# Substrate attenuation of a coplanar line: limits and scaling

Dear colleague,

For your coplanar line on float-zone silicon, the substrate contribution to the attenuation is

$$\alpha_0=\frac{\eta_0\sigma}{4\sqrt{\varepsilon_e}},\qquad \varepsilon_e=\frac{\varepsilon_r+1}{2},\qquad \eta_0=\sqrt{\mu_0/\varepsilon_0}.$$

Neither the frequency nor the strip and gap widths appear. Below I derive this plateau, then move each parameter to its two ends to find where it stops.

**Premises.** The strip occupies $|x|<a$ and the ground planes $|x|>b$, all in one plane. The metal is thin and perfectly conducting, with air above and a uniform, nonmagnetic substrate below. No surface layer conducts, and none blocks current between metal and substrate. The transverse fields are static (quasi-TEM), so radiation is left out. Phasors vary as $e^{j\omega t-\gamma z}$ with $\gamma=\alpha+j\beta$. Thus $\alpha$ is the amplitude attenuation in Np/m, and power falls as $e^{-2\alpha z}$.

## What dimensions alone tell us

For an infinitely thick substrate, the dimensionless attenuation can depend on four ratios:

$$\frac{\alpha c}{\omega}=\Phi\!\left(\frac{\sigma}{\omega\varepsilon_0},\ \varepsilon_r,\ \frac ab,\ \frac{\omega b}{c}\right).$$

The quasi-TEM limit removes the last one. If the loss is also weak, $\alpha$ is linear in $\sigma$, and the frequency cancels:

$$\alpha=\frac{\sigma}{\varepsilon_0c}\,\varphi(\varepsilon_r,a/b)=\eta_0\sigma\,\varphi(\varepsilon_r,a/b).$$

Removing $a/b$ takes a symmetry argument. With air on both sides, the potential is even in the vertical coordinate, so the normal electric field vanishes in the slots. Filling the lower half with a material of any complex permittivity leaves this potential a solution, because the normal displacement is still zero on both sides of each slot. Each half therefore carries half of the air-filled capacitance per length $C_0$:

$$C=\varepsilon_eC_0,\qquad G=\frac{\sigma C_0}{2\varepsilon_0},\qquad L=\frac{1}{c^2C_0}.$$

For weak loss, $\alpha=\tfrac12G\sqrt{L/C}$. The factor $C_0$ cancels, and $\varphi=1/(4\sqrt{\varepsilon_e})$.

## Frequency and conductivity

The ratio $\alpha/\alpha_0$ depends on these two parameters only through the loss ratio

$$x=\frac{\sigma}{\omega\varepsilon_0(\varepsilon_r+1)}.$$

From $\gamma^2=j\omega L(G+j\omega C)$ we get $\gamma=(j\omega/c)\sqrt{\varepsilon_e(1-jx)}$, whose real part is

$$\alpha=\frac{\omega\sqrt{\varepsilon_e}}{c}\sqrt{\frac{\sqrt{1+x^2}-1}{2}}.$$

**Small $x$: high frequency or low conductivity.** Since $\sqrt{1+x^2}-1=x^2/2-x^4/8+\dots$,

$$\alpha=\alpha_0\left(1-\frac{x^2}{8}+\dots\right).$$

The first correction is quadratic, and it lowers the attenuation.

**Large $x$: low frequency or high conductivity.** Now $\sqrt{1+x^2}-1=x-1+\dots$, so

$$\alpha=\frac{\sqrt{\omega\mu_0\sigma}}{2}\left(1-\frac{1}{2x}+\dots\right).$$

The leading term contains no permittivity and grows as the square root of both frequency and conductivity.

**Crossover.** The leading terms are equal when $x/2=\sqrt{x/2}$, that is, at $x=2$. There the full expression is 0.786 times the plateau. At fixed conductivity the crossover frequency is

$$f_\times=\frac{\sigma}{4\pi\varepsilon_0(\varepsilon_r+1)},$$

and at fixed frequency the crossover conductivity is $\sigma_\times=2\omega\varepsilon_0(\varepsilon_r+1)$.

The loss ratio $x$ is the only parameter behind the plotted $\alpha/\alpha_0$, so no other value has to be fixed. The full expression follows the plateau at small $x$ and the square-root term at large $x$. Around the crossover it runs visibly below both.

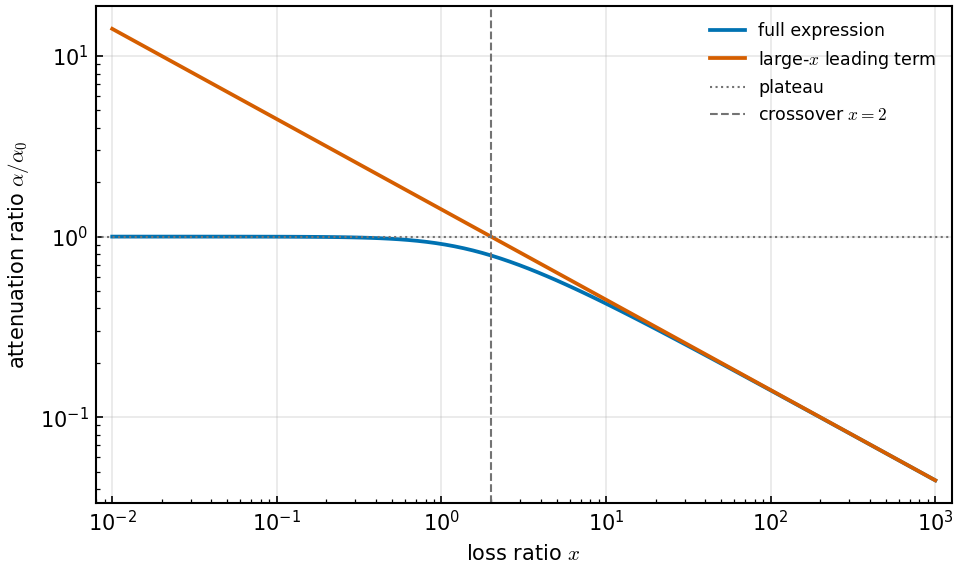

The square-root regime also has an upper end in conductivity. Static transverse fields require $|k_s|b\ll1$, where $k_s^2=(\omega/c)^2[\varepsilon_r-j\sigma/(\omega\varepsilon_0)]$. The conduction part of $|k_s|^2b^2$ reaches one at $\sigma_s=1/(\omega\mu_0b^2)$. The regime therefore needs $\sigma_\times\ll\sigma\ll\sigma_s$.

## Permittivity

Stay on the plateau and vary $\varepsilon_r$ at fixed $\sigma$. Near $\varepsilon_r=1$,

$$\alpha_0=\frac{\eta_0\sigma}{4}\left[1-\frac{\varepsilon_r-1}{4}+\dots\right],$$

while for large $\varepsilon_r$,

$$\alpha_0=\frac{\eta_0\sigma}{2\sqrt{2\varepsilon_r}}\left[1-\frac{1}{2\varepsilon_r}+\dots\right].$$

The two leading terms meet at $\varepsilon_r=2$. Your silicon lies on the large-permittivity side.

## Strip and gap widths

The widths cancel in $\alpha_0$, but not in its ingredients. Let $k=a/b$, $k'=\sqrt{1-k^2}$, and let $K$ be the complete elliptic integral of the first kind with the modulus as argument. Write $K=K(k)$ and $K'=K(k')$. Conformal mapping gives $C_0=4\varepsilon_0K/K'$, hence

$$G=2\sigma\frac{K}{K'},\qquad Z=\frac{\eta_0}{4\sqrt{\varepsilon_e}}\frac{K'}{K},$$

where $Z$ is the weak-loss characteristic impedance. The small-modulus expansions are $K(k)=\tfrac{\pi}{2}(1+k^2/4+\dots)$ and $K(k')=\Lambda+(\Lambda-1)k^2/4+\dots$, with $\Lambda=\ln(4/k)$. For a narrow strip they give

$$G=\frac{\pi\sigma}{\Lambda}\left(1+\frac{k^2}{4\Lambda}+\dots\right).$$

For a narrow gap, exchange $k$ and $k'$ and invert the ratio. With $\Lambda'=\ln(4/k')$,

$$G=\frac{4\sigma\Lambda'}{\pi}\left(1-\frac{k'^2}{4\Lambda'}+\dots\right).$$

The balanced point is $k=k'=1/\sqrt2$, where $G=2\sigma$. Throughout, $Z$ changes inversely to $G$, so $GZ/2$ stays at $\alpha_0$.

## Substrate thickness

A finite thickness $d$ brings the geometry back. Take air below the substrate, ground planes much wider than $d$, and $b\ll d\ll c/(\omega\sqrt{\varepsilon_r})$.

**Thick substrate.** For an interface potential of transverse wavenumber $q>0$, the half-space value $\varepsilon_r$ in the electrostatic energy is replaced by

$$y(q)=\varepsilon_r\frac{1+\varepsilon_r\tanh qd}{\varepsilon_r+\tanh qd}.$$

With $r=(\varepsilon_r-1)/(\varepsilon_r+1)$ this means

$$y-\varepsilon_r=-\frac{2\varepsilon_r r e^{-2qd}}{1+re^{-2qd}}.$$

The energy is stationary with respect to the slot potential, so the unperturbed potential gives the first-order change. Only wavenumbers of order $1/d$ contribute. There the Fourier transform of the interface potential is its integral $mV$, where $V$ is the strip voltage and $m=\pi b/K'$. Integrating over $q$ of both signs gives

$$\Delta C=-\frac{\varepsilon_0m^2}{2\pi d^2}F,\qquad F=-\varepsilon_r\,\mathrm{Li}_2(-r),$$

with $\mathrm{Li}_2$ the dilogarithm. To include weak conduction, replace $\varepsilon_r$ by $\varepsilon_r-j\sigma/(\omega\varepsilon_0)$. To first order in $\sigma$ this gives $G=(\sigma/\varepsilon_0)\,\partial C/\partial\varepsilon_r$. Since $L$ is unchanged, $\alpha\propto G/\sqrt C$ and

$$\frac{\Delta\alpha}{\alpha_0}=-\frac{\pi}{4KK'}\frac{b^2}{d^2}B,\qquad B=F'-\frac{F}{2(\varepsilon_r+1)},$$

$$F'=\frac{dF}{d\varepsilon_r}=-\mathrm{Li}_2(-r)+\frac{2\varepsilon_r\ln(1+r)}{\varepsilon_r^2-1}.$$

For $\varepsilon_r>1$, $B$ is positive: the subtracted term is less than half of the first term in $F'$. Thinning the substrate from the thick limit therefore lowers the attenuation. Extrapolating the leading shift to magnitude one defines a crossover scale $d_\times=b\sqrt{\pi B/(4KK')}$.

**Thin substrate.** Let $d\to0$ at fixed $\varepsilon_r$. The layer now sits in the air-line field. Under the slots it has the tangential air field; under the metal it has the normal air field divided by $\varepsilon_r$. Near every metal edge the squared field varies as the inverse distance, cut off at a distance of order $d$. Summing the four edges gives the leading logarithm

$$\alpha\simeq\frac{\eta_0\sigma}{8KK'}\left(1+\frac{1}{\varepsilon_r^2}\right)\frac{b\,d}{a(b-a)}\ln\frac{b-a}{d}.$$

The next term is of order $d$ without the logarithm. The attenuation thus vanishes with thickness, and the widths no longer cancel.

## Numbers for your line

Your resistivity of 5000 Ω cm corresponds to $\sigma=$ 0.0200 S/m. I use $\varepsilon_r=$ 11.7, the compiled static value at 300 K (Ioffe Institute), and assume that it holds at 40 GHz. For the geometry I assume a model line with a strip 10 μm wide, gaps of 6 μm and a substrate 100 μm thick.

The thick-substrate plateau is

**$\alpha_0=$ 0.748 Np/m, or 6.49 dB/m.**

At your frequency $x=$ 7.08 × 10⁻⁴, and the relative correction $x^2/8$ is 6.3 × 10⁻⁸. The crossover frequency is 14.2 MHz. The leading correction reaches 1 % at 100 MHz. Keeping $\sigma$ and $\varepsilon_r$ fixed, the full expression gives:

| Frequency (MHz) | $x$ | $\alpha$ (Np/m) | $\alpha/\alpha_0$ |
|---:|---:|---:|---:|
| 1 | 28.3 | 0.195 | 0.261 |
| 10 | 2.83 | 0.528 | 0.707 |
| 100 | 0.283 | 0.740 | 0.990 |
| 40000 | 7.08 × 10⁻⁴ | 0.748 | 1.00 |

If you instead hold the frequency at 40 GHz and dope the substrate, the crossover is at $\sigma_\times=$ 56.5 S/m, a resistivity of 1.77 Ω cm. For the assumed widths, the static-field bound is $\sigma_s=$ 2.62 × 10⁴ S/m. The square-root regime lies between these two conductivities.

The model line has $Z=$ 50.4 Ω and $G=$ 0.0297 S/m. Its two thickness ratios are $b/d=$ 0.110 and $\omega d\sqrt{\varepsilon_r}/c=$ 0.287. The leading static thickness shift lowers $\alpha_0$ by 0.125 %, and the scale $d_\times$ is 3.53 μm.

For your measurements, the plateau can be inverted to $\rho=\eta_0/(4\alpha_0\sqrt{\varepsilon_e})$. Under the thick-substrate premises, lines of different widths on the same wafer must return the same $\rho$ within the measurement error. A width dependence beyond that error means that at least one premise has failed.